# Hillock shape and the miscut that suppresses it

A point source that emits steps of height $h$ once per period $T$ builds flanks of slope

$$p=\frac{h}{vT}$$

when every step moves at the same lateral speed $v$. Let the surrounding vicinal surface have slope $m>0$. In a one-dimensional section, at time $t$ after the source starts, the hillock has these properties:

- For $m<p$, its base reaches a distance $vt$ downslope of the source and a distance
$$s(t)=vt\,\frac{p-m}{p+m}$$
upslope of it.
- For $m\ge p$, no growing hillock forms. The threshold miscut at fixed $v$ and $T$ is $\theta_c=\arctan p$.

Two derivations follow. The first solves a differential equation for a continuous surface. The second follows individual steps.

## Conventions and common premises

The coordinate $x$ runs along the singular (001) plane and increases in the downslope direction of the background. The height $z$ is measured normal to that plane. Slopes are positive magnitudes, $m=\tan\theta$ for a miscut $\theta$, while the signed derivative $\partial z/\partial x$ is written $u$. The source sits at $x=0$, has no lateral extent and does not move. The initial surface, averaged over its steps, is

$$z(x,0)=-mx .$$

During growth a step advances over the terrace on its lower side. Background steps therefore move towards $+x$. The source starts a new layer on top of itself at each emission. The two edges of this layer are steps of opposite sign, one moving towards $+x$ and one towards $-x$. All steps have height $h$ and speed $v$, whatever their direction and spacing.

Without a source, the background rises at the rate $mv$ and remains a plane:

$$z_b(x,t)=m(vt-x).$$

## First derivation: continuous surface and characteristics

### The growth equation

A surface of local slope $|u|$ carries $|u|/h$ steps per unit length. Steps pass a fixed point at the rate $v|u|/h$, and each passage raises the surface there by $h$. Hence

$$\frac{\partial z}{\partial t}=v\left|\frac{\partial z}{\partial x}\right| .$$

Differentiation with respect to $x$ gives the equation for the signed slope,

$$\frac{\partial u}{\partial t}=v\,\frac{\partial |u|}{\partial x}.$$

Where $u<0$ this is $u_t+vu_x=0$, so a slope value travels towards $+x$ at speed $v$. Where $u>0$ it is $u_t-vu_x=0$, so a slope value travels towards $-x$ at speed $v$.

The source adds one layer of height $h$ per period $T$, an average rate $h/T=pv$. In this continuous description it enforces a minimum height,

$$z(0,t)\ge pvt,$$

with equality when the source feeds the surface on both sides.

### The downslope flank for $m<p$

Suppose first that the surface descended into the source from the upslope side. The slope there would have been carried in from the background and would equal $-m$. The height at the source would then be $mvt$, which is less than the enforced $pvt$. This is a contradiction, so the source feeds both sides and $z(0,t)=pvt$.

The growth equation next to the source now reads $pv=v|u|$, so $|u|=p$ on both sides. On the downslope side a positive $u$ would have to arrive from larger $x$, where the initial slope is negative. Therefore $u=-p$ there. This value travels towards $+x$ at speed $v$ and fills $0<x<vt$:

$$z(x,t)=p(vt-x),\qquad 0\le x\le vt .$$

At $x=vt$ this height is zero, and so is $z_b(vt,t)$. The flank joins the background continuously, and the downslope base has length $vt$.

### The upslope flank for $m<p$

On the upslope side the surface falls away from the source, so $u=+p$. This value travels towards $-x$, while the background value $-m$ travels towards $+x$. The two regions meet at a foot $x=-s(t)$. On its two sides the heights are

$$z=p(vt+x)\quad\text{(flank)},\qquad z=m(vt-x)\quad\text{(background)}.$$

The height is continuous at the moving foot. Its rate of change along the foot, $z_t-\dot s\,z_x$, is therefore the same on both sides:

$$pv-\dot s\,p=mv+\dot s\,m .$$

Solving for the foot speed gives

$$\dot s=v\,\frac{p-m}{p+m}.$$

With $s(0)=0$, integration yields the stated upslope length.

### The case $m\ge p$

The undisturbed plane $z_b$ satisfies the growth equation and the initial condition. Its height at the source is $mvt\ge pvt$, so it also satisfies the source condition. A source-fed upslope flank would need a foot with $\dot s>0$, but the formula for $\dot s$ gives zero at $m=p$ and a negative value for $m>p$. The flank acquires no width, and the surface remains the background plane.

## Second derivation: individual steps and their meetings

### Trajectories

The background steps have spacing

$$\ell=\frac{h}{m}.$$

Choose the phase so that one background step is just leaving the source at $t=0$. The next steps upslope are then at distances $\ell,2\ell,3\ell,\ldots$ from the source. Background step $k$ has the upslope distance

$$d_k^{\,b}(t)=k\ell-vt .$$

The source emits at times $T,2T,3T,\ldots$. The upslope-moving edge of emission $k$ has the distance

$$d_k^{\,e}(t)=v(t-kT),\qquad t\ge kT .$$

Successive emitted steps are separated by $vT$, which gives both flanks the slope $h/(vT)=p$.

### Downslope side for $m<p$

The condition $m<p$ is equivalent to $vT<\ell$. The background step that left the source at $t=0$ is at $x=vt$. The first emitted downslope step follows at $x=v(t-T)$, and later ones follow at intervals $vT$. These steps have the same sign and speed, so none meets another. The boundary between emitted and background steps thus lies within the fixed distance $vT$ of $x=vt$, and the downslope base grows as $vt$.

### Upslope side for $m<p$

Emission 1 raises the source terrace to the level of the terrace behind background step 1. The emitted step and background step 1 are therefore opposite edges of the same layer. When they meet, the gap in that layer closes and both steps vanish. The next pair consists of emission 2 and background step 2, and the pairing continues in this order.

Pair $k$ meets when $d_k^{\,e}=d_k^{\,b}$:

$$v(t_k-kT)=k\ell-vt_k,$$

so that

$$t_k=\frac{k(\ell+vT)}{2v},\qquad d_k=\frac{k(\ell-vT)}{2}.$$

Since $vT<\ell$, the distance $d_k$ is positive and $t_k>kT$. The meeting thus takes place after the emission and before the background step reaches the source. The meeting points advance upslope with

$$\frac{d_k}{t_k}=v\,\frac{\ell-vT}{\ell+vT}
=v\,\frac{1/m-1/p}{1/m+1/p}
=v\,\frac{p-m}{p+m}.$$

Between two meetings, $t_n\le t<t_{n+1}$, the foot of the hillock is the terrace bounded by the two members of pair $n+1$, or by the source if emission $n+1$ is still to come. Put $s=vt(\ell-vT)/(\ell+vT)$. The inequalities

$$v\bigl[t-(n+1)T\bigr]\le s\le (n+1)\ell-vt$$

both reduce to $t\le t_{n+1}$, so this terrace contains the point at distance $s$. The separation of the two members is $2v(t_{n+1}-t)$, which is at most $\ell+vT$. The position of the foot therefore differs from $s(t)$ by a bounded length, while $s(t)$ grows in proportion to $t$.

### The case $m\ge p$

Now $vT\ge\ell$. At an emission, let $d$ be the distance from the source to the nearest background step upslope, where a step that arrives at the moment of emission counts as having passed. At the first emission the background is undisturbed, so $0<d\le\ell$.

The emitted upslope step meets that background step after a time $d/(2v)$, at a distance $d/2$. The background step would have reached the source after a time $d/v$. Since $d\le\ell\le vT$, this scheduled arrival falls no later than the next emission. At the next emission the steps still due are therefore those of the undisturbed sequence, and the nearest of them again lies within $\ell$. By induction this holds at every emission.

Each emitted upslope step thus travels at most $\ell/2$. The emitted layer takes the place of a background layer that was due before the next emission. The source stands at most one step height above the undisturbed sequence and returns to it in each period. No hillock grows.

## Shape and volume above the background

For $m<p$, subtraction of $z_b$ gives the excess height

$$\Delta z=\begin{cases}(p-m)(vt-x), & 0\le x\le vt,\\[2pt](p-m)vt-(p+m)|x|, & -s(t)\le x\le 0.\end{cases}$$

The excess profile is a triangle with its apex at the source and apex height $(p-m)vt$. Its base length is

$$vt+s(t)=\frac{2p}{p+m}\,vt,$$

and its area, the excess volume per unit length normal to the section, is

$$A(t)=\frac{p(p-m)}{p+m}\,(vt)^2 .$$

The growth equation supplies a check. Both flanks rise at the rate $pv$ and the background at $mv$, so $\dot A$ must equal $(p-m)v$ times the base length. Differentiation of $A(t)$ gives this value.

The asymmetry of the base also determines the source slope. With $r=s/(vt)$,

$$p=m\,\frac{1+r}{1-r},\qquad T=\frac{h}{vp}.$$

## Worked case: a contaminant source at small miscut

Consider a model vicinal (001) semiconductor film with a miscut of 0.05°. A contaminant particle acts as the step source. The assumed parameters are a step height of 0.14 nm, a step speed of 100 nm/s and an emission period of 1 s. The growth time is 600 s. The results below belong to this model.

| Quantity | Value |
|---|---|
| Background slope $m$ | 8.73 × 10⁻⁴ |
| Source slope $p$ | 0.00140 |
| Background step spacing $\ell$ | 160 nm |
| Emitted step spacing $vT$ | 100 nm |
| Downslope base $vt$ | 60 µm |
| Upslope base $s$ | 13.9 µm |
| Apex height above background | 31.6 nm |
| Excess area $A$ | 1.17 µm² |
| Threshold miscut $\theta_c$ | 0.0802° |

Here $m<p$, and the hillock grows. The upslope base is 0.232 times the downslope base.

At a miscut of 0.1°, with the same $v$ and $T$, the background slope is 0.00175 and exceeds $p$. The background spacing falls to 80.2 nm, less than the emitted spacing. With the phase chosen above, the first upslope-moving step vanishes after 30.2 nm, and no hillock grows.

As the miscut increases towards the threshold, the hillock becomes lower and its upslope foot draws in towards the source, while its downslope foot stays in place; at 0.1° the excess height is zero everywhere. The curves give $\Delta z$ in the continuous description after 600 s for four miscuts, with $h$ = 0.14 nm, $v$ = 100 nm/s and $T$ = 1 s held fixed.

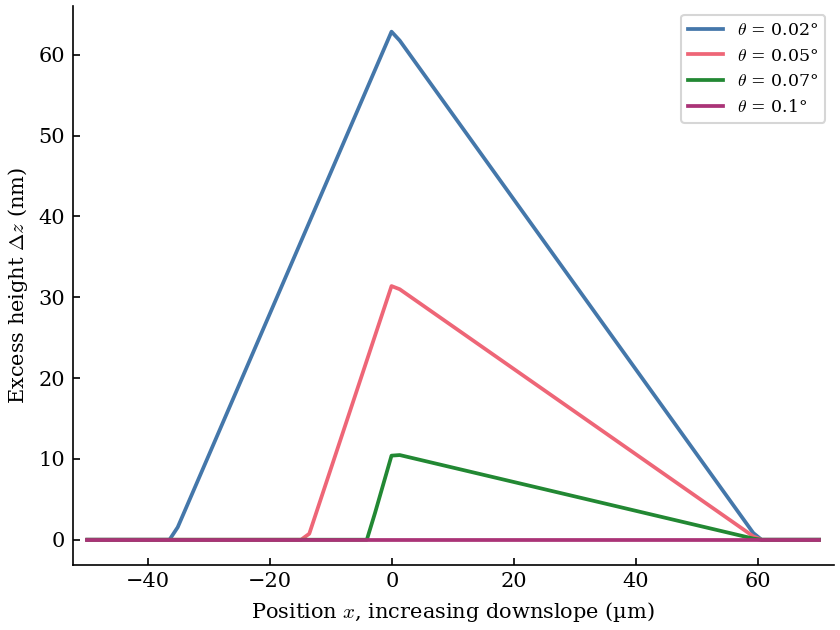

The comparison holds $v$ and $T$ fixed. If instead the background growth rate $G=mv$ is prescribed, then $v=G/m$ and

$$\frac{p}{m}=\frac{h}{mvT}=\frac{h}{GT}.$$

The miscut cancels from this ratio. At fixed $G$, $T$ and $h$, a change of miscut therefore does not move the surface across the threshold. Suppression then requires $GT\ge h$: the background must grow by at least one step height per emission period.

## What each route assumes

Both routes assume a one-dimensional section, a fixed point source, equal step heights, and one constant speed for steps moving in either direction. Both start from a uniform background slope and let opposite edges of the same layer vanish when they meet.

**The continuous route** also assumes that the surface can be described by a continuous height with piecewise constant slope. It replaces periodic emission by a minimum height that rises at the constant rate $h/T$. That the source has no effect once the background exceeds this height is part of its source condition.

**The step route** needs neither a differential equation nor a minimum-height condition. It assumes instead that emissions are strictly periodic, that background steps are equally spaced, and that their initial phase is the one stated. From these premises it derives the pairing of steps, the bounded departure of the foot from $s(t)$, and the limit of one step height on the source's lead when $m\ge p$.